Question

Steady transmission of a reversible contrast-enhancement layer: where does the Lambert W function come from?

I am modelling a contrast-enhancement layer, a bleachable film of thickness d on top of a photoresist, exposed at 405 nm. The dye is photochromic: light converts it to a transparent form, which returns thermally to the absorbing form with a time constant τ. In Dill's notation the absorption coefficient is AM + B, where M is the fraction of the dye in the absorbing form, and light of intensity I lowers M at the rate CIM. My layer has B = 0. I want to show that, for an incident intensity I₀, the steady transmitted intensity Iₜ obeys

ln(Iₜ/I₀) + (Iₜ − I₀)/Iₛ = −Ad,   with Iₛ = 1/(Cτ).   (1)

Can this be derived in two independent ways, and what does each of them assume? How do I solve it for Iₜ? And if I change the intensity and the exposure time while keeping their product fixed, does the resist still receive the same dose?

Answer

The solution of (1) is

Iₜ = Iₛ W[(I₀/Iₛ) exp(I₀/Iₛ − Ad)],   (2)

where W is the Lambert function. The first derivation below finds the steady state at each depth and integrates through the film. The second counts the photons and molecules of the whole film and follows that count in time. Both lead to a transmission that rises with intensity, and the second also proves that equal incident doses give unequal doses in the resist.

The model and the notation

Monochromatic light falls normally on the layer, which occupies 0 ≤ z ≤ d. The intensity is power per unit area, and I₀ > 0 is its value just inside the top face. It is uniform over the area considered, is switched on at t = 0 and then stays constant. There is no reflection, scattering or emission, so light travels in one direction and is lost by absorption alone.

The layer holds N dye molecules per unit volume. The absorbing form has the absorption cross section σ. The transparent form and the host do not absorb, which is the meaning of B = 0. An absorbed photon, of energy hν, converts its molecule at once with probability φ, the quantum yield, and otherwise leaves it in the absorbing form. A transparent molecule reverts with probability 1/τ per unit time. The temperature is fixed, so τ is a constant. There is no thermal conversion in the forward direction, and the layer starts with all its dye in the absorbing form.

An absorbing molecule takes up σI/(hν) photons per unit time. The Dill parameters and the saturation intensity are therefore

A = Nσ,   C = φσ/(hν),   Iₛ = 1/(Cτ) = hν/(φστ).   (3)

At I = Iₛ the bleaching rate CI of an absorbing molecule equals the recovery rate 1/τ of a transparent one. I use the abbreviations

a = Ad,   x = I₀/Iₛ,   y = Iₜ/Iₛ,   T = Iₜ/I₀ = y/x.

Here a is the optical depth of the unbleached layer, defined with natural logarithms, and T is the steady transmission.

For w ≥ 0 the function w exp(w) rises strictly from 0 to infinity. It thus has a single-valued inverse on the non-negative numbers, and W means this inverse, the principal branch of the Lambert function.

Route 1: local steady state, then integration over depth

Treat the intensity I(z,t) and the absorbing fraction M(z,t) as continuous fields, with the molecules fixed in place. The Beer–Lambert law and the rate equation at each depth are

∂I/∂z = −AMI,   (4)

∂M/∂t = −CIM + (1 − M)/τ.   (5)

In a steady state the left side of (5) vanishes. Multiplying by τ gives (I/Iₛ)M = 1 − M, so

M = 1/(1 + I/Iₛ).   (6)

The state of the dye at each depth is now fixed by the intensity at that depth. Putting (6) into (4) removes M and leaves one ordinary differential equation:

dI/dz = −AI/(1 + I/Iₛ).   (7)

Since M ≤ 1, equation (4) gives I ≥ I₀ exp(−Az) > 0, and we may divide by I. The variables separate:

(1/I + 1/Iₛ) dI = −A dz.

Integrate from the top face, where I = I₀, down to the depth z:

ln(I(z)/I₀) + (I(z) − I₀)/Iₛ = −Az.   (8)

At z = d this is equation (1). As a function of I(z) > 0, the left side of (8) rises strictly from −∞ to +∞, so there is one solution at each depth. The left side is zero at I(z) = I₀, so that solution lies below I₀ for z > 0.

To solve for it, write u = I(z)/Iₛ and collect the unknown on one side:

ln u + u = ln x + x − Az.

Exponentiating gives

u exp(u) = x exp(x − Az).

The right side is positive, so the definition of W applies:

I(z) = Iₛ W[x exp(x − Az)].   (9)

At z = d this is equation (2).

This route also gives the distribution of the dye. By (6) and (9),

M(z) = 1/(1 + W[x exp(x − Az)]),

which increases with depth: the layer is most strongly bleached at the top. Half of the dye is bleached where I = Iₛ. By (8) this happens at the depth

zₕ = (ln x + x − 1)/A,   (10)

provided that this value lies between 0 and d.

Route 2: a count of photons and molecules, followed in time

This route starts again from the molecular model and uses none of equations (4) to (10). Let n = Nd be the number of dye molecules per unit area of the film, and let m(t) be the number per unit area that are in the absorbing form, at whatever depth.

First find the chance that a photon gets through. Take a patch of area S, which contains mS absorbing molecules. Let their lateral positions be independent and uniformly distributed, and let each intercept a given photon with probability σ/S. The photon escapes all of them with probability (1 − σ/S) raised to the power mS. For a patch much larger than σ we take the limit S → ∞ at fixed m, in which this probability becomes exp(−σm). Define

D(t) = σm(t).

The transmitted intensity at time t is then I₀ exp(−D). The depths of the molecules have not entered. At the start m = n, so D(0) = σn = a.

Next balance the numbers. Per unit area and time, I₀/(hν) photons enter and I₀ exp(−D)/(hν) leave. Each missing photon was absorbed by a dye molecule, and a fraction φ of these absorptions bleach. Meanwhile each of the n − m transparent molecules per unit area reverts at the rate 1/τ. Hence

dm/dt = −φ[I₀/(hν)][1 − exp(−D)] + (n − m)/τ.   (11)

Multiply by στ. By (3), φστI₀/(hν) = x, and we obtain a closed equation for the single number D:

τ dD/dt = g(D),   g(D) = a − D − x[1 − exp(−D)].   (12)

The function g has the properties

g(0) = a > 0,
g(a) = −x[1 − exp(−a)] < 0,
g′(D) = −1 − x exp(−D) < 0.

It therefore has one zero, D∞, which lies between 0 and a. This is the steady state. Its transmitted intensity is given by y = x exp(−D∞), and with that substitution the condition g(D∞) = 0 reads

a − D∞ = x − y.   (13)

Now D∞ = −ln(Iₜ/I₀) and x − y = (I₀ − Iₜ)/Iₛ. Inserting these into (13) gives

Ad + ln(Iₜ/I₀) = (I₀ − Iₜ)/Iₛ,

which is equation (1). For the explicit form, put D∞ = a − x + y from (13) into y = x exp(−D∞):

y = x exp(x − a − y),   so   y exp(y) = x exp(x − a).

Thus y = W[x exp(x − a)], which is equation (2).

In this derivation each term of (1) counts molecules. The term Ad is σ times the number of all dye molecules per unit area. The term ln(I₀/Iₜ) is σ times the number that are absorbing. The term (I₀ − Iₜ)/Iₛ is σ times the number that the absorbed light keeps transparent. Equation (1) states that the last two add up to the first. The Lambert function appears because the transmitted intensity depends exponentially on the number of absorbers, while that number depends linearly on the transmitted intensity.

It remains to show that the layer reaches this state. Write δ = D − D∞. Subtracting g(D∞) = 0 from (12) gives

τ dδ/dt = −δ − y[1 − exp(−δ)].   (14)

By (13) the initial value is δ(0) = x − y, which is positive. The constant δ = 0 is itself a solution of (14), and by the uniqueness theorem for ordinary differential equations no other solution crosses it. So δ stays positive, the bracket in (14) is positive, and τ dδ/dt ≤ −δ. Integration gives

0 < δ(t) ≤ (x − y) exp(−t/τ).   (15)

The steady state is thus approached at least as fast as exp(−t/τ). Linearising (14) in δ shows that the final stage of the approach has the time constant τ/(1 + y).

What each route assumes

Both routes use the same model: one beam of constant intensity travelling in one direction, two forms of the dye of which one absorbs, bleaching by single photons, and first-order recovery at a fixed temperature. Their optical premises agree, since the probability argument of route 2, applied to a thin slice, gives (4). They differ in what they require of the interior of the film.

Route 1 assumes a balance at every depth. Equation (5) has no transport term, so the molecules must stay where they are. The route also assumes that a steady state has been reached: it sets the time derivative to zero and supplies no time scale for getting there. I took N to be uniform, but that premise can be dropped. With a depth-dependent A the variables in (7) still separate, and Ad is replaced by the integral of A over the thickness. In return for its local premises, route 1 gives the profiles I(z) and M(z).

The method of route 1 does not need B = 0. With a constant background absorption B > 0, equation (6) is unchanged and (7) becomes

du/dz = −u(A + B + Bu)/(1 + u).

The partial fractions

(1 + u)/[u(A + B + Bu)] = [1/u + A/(A + B + Bu)]/(A + B)

integrate to

ln(y/x) + (A/B) ln[(A + B + By)/(A + B + Bx)] = −(A + B)d.

As B → 0 the second term tends to y − x, and (1) is recovered.

Route 2 assumes that the totals obey an equation of their own. For this, σ, φ and τ must be the same for all molecules, recovery must be linear in the number of transparent molecules, and no dye may leave the film. The lateral positions of the absorbers must be uncorrelated, which gave the factor exp(−D). Every lost photon must have been absorbed by the dye, so here B = 0 is part of the method. A background would remove the power B∫I dz per unit area, and that integral depends on how the absorbers are arranged in depth, which m does not record.

Route 2 does not assume a steady state, since it proves convergence to one. Nor does it assume that the dye is uniform in depth or immobile, since moving a molecule up or down changes neither m nor n. It follows that (1) and (2) also hold when the dye diffuses through the thickness at any rate, although the profile (9) was derived for fixed molecules.

We can check this in the limit of complete mixing, where M is the same at all depths. The intensity is then I₀ exp(−AMz), and its average over the thickness is (I₀ − Iₜ)/(aM). Each molecule samples this average, so the steady balance is

1 − M = M(I₀ − Iₜ)/(aMIₛ),   that is,   a − aM = x − y.

Since aM = ln(I₀/Iₜ), this is (1) again, obtained from a different interior profile.

How the transmission depends on intensity

Equation (1) can be written as

T = exp(−a + x − y).

For weak light, 0 < x − y < x forces x − y → 0, and T tends to the unbleached value exp(−a). For strong light, (13) gives x − y < a, hence 1 − T < a/x and T → 1. Then D∞ → 0, and the absorbed intensity I₀ − Iₜ tends to aIₛ = nhν/(φτ). This is the power per unit area needed to bleach each molecule once per recovery time.

Between these limits, differentiate ln y + y = ln x + x − a to get (1 + y) d ln y = (1 + x) d ln x. The logarithmic slope is

γ = d ln Iₜ/d ln I₀ = (1 + x)/(1 + y).   (16)

Because y < x, we have γ > 1, and d ln T/d ln I₀ = γ − 1 is positive. The transmission rises strictly with intensity. If two uniformly lit regions differ in incident intensity by a small fraction, their steady transmitted intensities differ by γ times that fraction, so γ is the contrast gain of the layer.

A second differentiation, using (16), gives

d ln γ/d ln x = (x − y)(1 − xy)/[(1 + x)(1 + y)²].

The product xy rises from 0 to infinity with x, so the gain has a single maximum, at xy = 1. Putting y = 1/x into (16) and (1) shows that the largest gain equals the value xₘ of x at which it occurs, and that

xₘ − 1/xₘ + 2 ln xₘ = a.   (17)

Why reciprocity fails

Reciprocity means that the outcome of an exposure depends on I₀ and t through the incident dose E = I₀t alone. Change the variable in (12) from t to E:

dD/dE = −C[1 − exp(−D)] + (a − D)/(I₀τ).   (18)

Without recovery, τ → ∞, the last term vanishes and the intensity drops out. The solution with D = a at E = 0 is then

exp(−D) = 1/[1 + (exp(a) − 1) exp(−CE)],

a function of the dose alone, so an irreversible layer obeys reciprocity.

For finite τ the last term of (18) is positive once bleaching has begun, and it is smaller at higher intensity. By the comparison theorem for first-order differential equations, the brighter of two exposures has a value of D that is no larger at any E. The two curves cannot coincide over an interval, because their slopes would differ there. The dose passed to the resist, Eₜ = ∫exp(−D) dE, is therefore strictly larger for the brighter exposure at the same incident dose. Reciprocity fails.

The steady result brackets this dose. For an exposure of duration t, Eₜ is Iₜ times the time integral of exp(−δ). Using 1 − δ ≤ exp(−δ) ≤ 1, and noting from (15) that the time integral of δ is at most (x − y)τ, we find

T[1 − (x − y)τ/t] ≤ Eₜ/E ≤ T.   (19)

Since x − y < a, the ratio Eₜ/E differs from the steady transmission by a fraction less than aτ/t.

A model layer at 405 nm

Take a model layer with the assumed values σ = 2 × 10⁻¹⁶ cm², N = 5 × 10²⁰ cm⁻³, φ = 0.5, τ = 0.05 s and d = 400 nm. The photon energy is 3.06 eV. Equation (3) gives A = 1.00 × 10⁵ cm⁻¹, C = 0.204 cm²/mJ and Iₛ = 98.1 mW/cm². The unbleached optical depth is a = 4, and the weak-light transmission is 0.0183. Equations (2) and (16) give the following steady values for this model:

I₀ = 5 mW/cm²:   Iₜ = 0.0963 mW/cm²,   T = 0.0193,   γ = 1.05
I₀ = 50 mW/cm²:   Iₜ = 1.50 mW/cm²,   T = 0.0300,   γ = 1.49
I₀ = 250 mW/cm²:   Iₜ = 39.2 mW/cm²,   T = 0.157,   γ = 2.53
I₀ = 500 mW/cm²:   Iₜ = 198 mW/cm²,   T = 0.397,   γ = 2.02
I₀ = 2000 mW/cm²:   Iₜ = 1630 mW/cm²,   T = 0.814,   γ = 1.22

By (17) the largest contrast gain is 2.53, reached at I₀ = 249 mW/cm². At 250 mW/cm², with the molecules fixed in place, (10) puts the half-bleached plane 248 nm below the top face.

The incident intensity I₀ is varied in the figure, which shows the steady transmission from (2) for the model layer, d = 400 nm, and for thicknesses of 200 and 600 nm with the same A and Iₛ. Each curve rises from its unbleached value exp(−a) towards 1, and a thicker layer needs more light to become transparent. On these logarithmic axes the slope is γ − 1, so the curve of the model layer is steepest at the marked intensity of largest gain, 249 mW/cm².

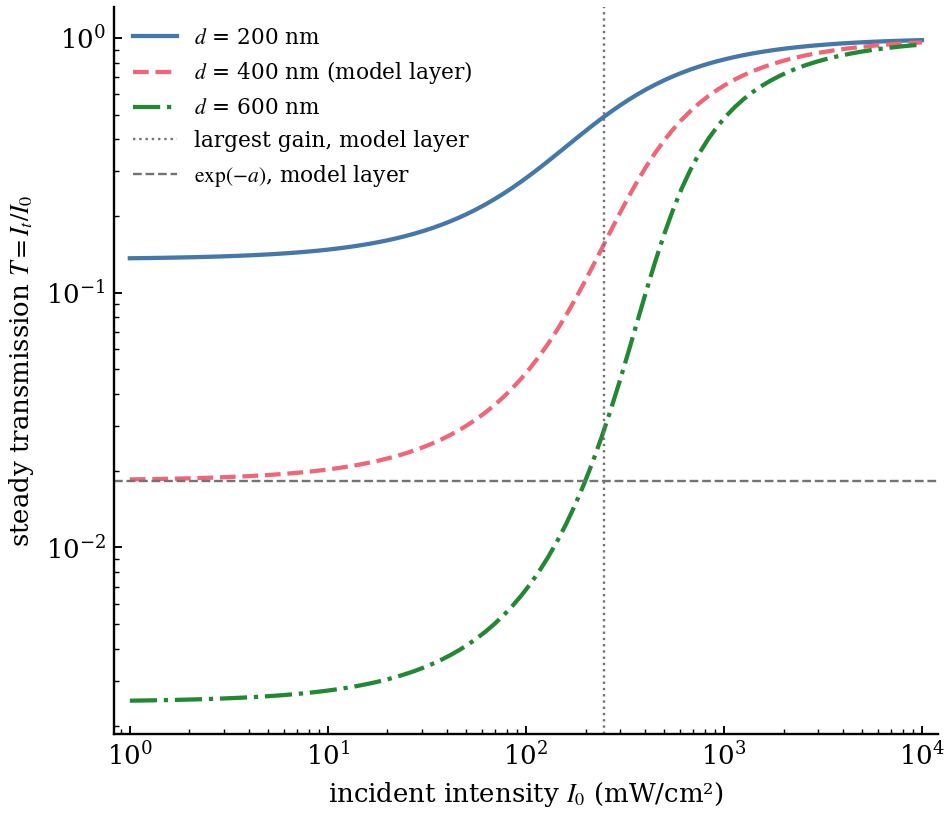

Now deliver an incident dose of 1000 mJ/cm² in two ways. At 50 mW/cm² the exposure lasts 20 s, and by (19) the resist receives between 30.0 and 30.0 mJ/cm². At 500 mW/cm² it lasts 2 s, and the resist receives between 366 and 397 mJ/cm². For the same incident dose, the model layer passes more than ten times as much to the resist in the brighter exposure.